# The span assumption in density fitting

## Statement

All functions are real, all integrals used are finite, and atomic units apply. Write

$$(f|w|g)=\iint f(\mathbf r_1)\,w(\mathbf r_1,\mathbf r_2)\,g(\mathbf r_2)\,d\mathbf r_1 d\mathbf r_2 ,$$

with a symmetric, positive definite metric $w$. The symbol $(f|g)$ means the Coulomb case $w=1/r_{12}$. The overlap case is $w=\delta(\mathbf r_1-\mathbf r_2)$.

An orbital product $ab$ is fitted by $\widetilde{ab}=\sum_P c_P^{ab}P$ in linearly independent auxiliary functions $P$. Let $D_{ab}=ab-\widetilde{ab}$ be the residual, and let

$$W_{PQ}=(P|w|Q),\quad V_{PQ}=(P|Q),\quad S_{PQ}=\int PQ\,d\mathbf r,\quad v^{ab}_P=(P|ab),\quad s^{ab}_P=\int P\,ab\,d\mathbf r .$$

Minimising $(D_{ab}|w|D_{ab})$ gives $c^{ab}_P=\sum_Q (W^{-1})_{PQ}(Q|w|ab)$. Replacing both products in $(ab|cd)$ by their fits then gives

- **RI-V** (Coulomb metric): $(ab|cd)\approx (v^{ab})^T V^{-1}v^{cd}$
- **RI-SVS** (overlap metric): $(ab|cd)\approx (s^{ab})^T S^{-1}VS^{-1}s^{cd}$

**Assumption examined:** the products lie in the auxiliary span. Under it, both formulas equal $(ab|cd)$. Without it,

$$(ab|cd)=(\widetilde{ab}|\widetilde{cd})+L+Q,$$

$$L=(D_{ab}|\widetilde{cd})+(\widetilde{ab}|D_{cd}),\qquad Q=(D_{ab}|D_{cd}).$$

The first correction to RI-SVS is $L$, linear in the residuals:

$$L=(c^{cd})^T(v^{ab}-Vc^{ab})+(c^{ab})^T(v^{cd}-Vc^{cd}),\qquad c=S^{-1}s .$$

For RI-V, $L=0$ and the first correction is the quadratic term $Q$.

## Proof

**Fit.** With $b_P=(P|w|ab)$, the quantity to minimise is

$$(D_{ab}|w|D_{ab})=(ab|w|ab)-2c^Tb+c^TWc .$$

Its gradient $2(Wc-b)$ vanishes at $c=W^{-1}b$. The matrix $W$ is positive definite, so this is the unique minimum. The condition $Wc=b$ is the same as $(P|w|D_{ab})=0$ for every $P$. Inserting $c$ into $(\widetilde{ab}|\widetilde{cd})=(c^{ab})^TVc^{cd}$ gives the two formulas.

**Where the assumption enters.** The fit equations do not use it. It enters when $ab$ is replaced by $\widetilde{ab}$ inside the Coulomb integral. If $ab$ lies in the span, the minimum is zero in either metric, hence $D_{ab}=0$ and the replacement changes nothing.

**Dropping it.** Insert $ab=\widetilde{ab}+D_{ab}$ and $cd=\widetilde{cd}+D_{cd}$ into $(ab|cd)$ and expand. The four terms are those stated. Since $(P|D_{ab})=v^{ab}_P-(Vc^{ab})_P$, the formula for $L$ follows.

In the Coulomb metric the fit condition is $(P|D_{ab})=0$, so both parts of $L$ vanish. In the overlap metric it is $\int P\,D_{ab}\,d\mathbf r=0$, which does not set $(P|D_{ab})$ to zero.

For $ab=cd$, $Q=(D_{ab}|D_{ab})\ge 0$, so RI-V gives a lower bound to $(ab|ab)$. The Coulomb fit also has the smallest $Q$, because $Q$ is what it minimises. $\square$

## Size for the Li⁺ 1s density

Take the assumed model orbital $a=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$ for both electrons. Its energy $\zeta^2-2Z\zeta+\tfrac58\zeta$ is lowest at $\zeta=Z-\tfrac5{16}$, which is 2.6875 for $Z=3$. The integral to be fitted is $(aa|aa)=\tfrac58\zeta$ = 1.679688 hartree.

The auxiliary functions are $g_k=(\alpha_k/\pi)^{3/2}e^{-\alpha_kr^2}$ with $\alpha_k=\alpha_1\beta^{k-1}$, $k=1,2,3$. The assumed parameters are $\alpha_1$ = 3 bohr⁻² and $\beta$ = 4.

With $\mu_{kl}=\alpha_k\alpha_l/(\alpha_k+\alpha_l)$, Gaussian integration and the potential $\operatorname{erf}(\sqrt{\alpha_k}\,r)/r$ of $g_k$ give

$$S_{kl}=(\mu_{kl}/\pi)^{3/2},\qquad V_{kl}=2\sqrt{\mu_{kl}/\pi}.$$

Put $t_k=\zeta/\sqrt{\alpha_k}$ and $E_k=e^{t_k^2}\operatorname{erfc}t_k$. For $\kappa>0$,

$$\int_0^\infty e^{-\alpha r^2-\kappa r}dr=\frac12\sqrt{\frac{\pi}{\alpha}}\,e^{\kappa^2/4\alpha}\operatorname{erfc}\frac{\kappa}{2\sqrt\alpha},\qquad \int_0^\infty e^{-\kappa r}\operatorname{erf}(\sqrt\alpha\,r)\,dr=\frac1\kappa e^{\kappa^2/4\alpha}\operatorname{erfc}\frac{\kappa}{2\sqrt\alpha}.$$

Differentiating the first twice and the second once with respect to $\kappa$, then setting $\kappa=2\zeta$, yields

$$s_k=\frac{\zeta^3}{\pi}\Big[(1+2t_k^2)E_k-\frac{2t_k}{\sqrt\pi}\Big],\qquad v_k=\zeta\Big[(1-2t_k^2)E_k+\frac{2t_k}{\sqrt\pi}\Big].$$

Here $L=2c^T(v-Vc)$ and $Q=\tfrac58\zeta-2c^Tv+c^TVc$. In hartree:

| Formula | Fitted integral | $L$ | $Q$ |
|---|---|---|---|
| RI-V | 1.679555 | 0 | 1.33 × 10⁻⁴ |
| RI-SVS | 1.687039 | −0.00751 | 1.62 × 10⁻⁴ |

For RI-SVS, the first correction is −204 meV, or −0.447 percent of the integral. The ratio $L/Q$ is −46.3. Adding $L$ to the RI-SVS value leaves the error $Q$ = 4.41 meV. For RI-V, the first correction is $Q$ = 3.61 meV, or 0.00791 percent of the integral. These sizes belong to the model orbital and the assumed exponents.

The error of the fitted integral, fitted minus exact, is plotted against the smallest exponent $\alpha_1$, with $\beta$ = 4 and $\zeta$ = 2.6875 bohr⁻¹ held fixed. The RI-SVS error changes sign near the exponent used in the table, so $L$ is small there and much larger towards either end of the range. RI-V and the RI-SVS value corrected by $L$ both stay close to zero on this scale, and never above it, because their remaining error is $-Q$.

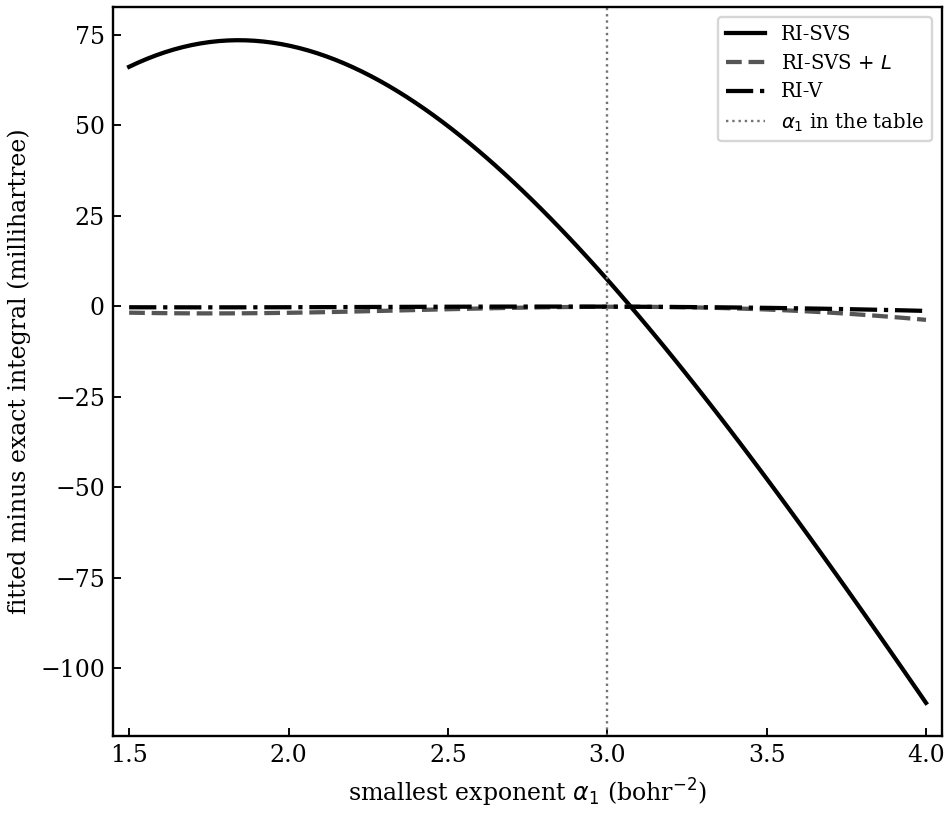

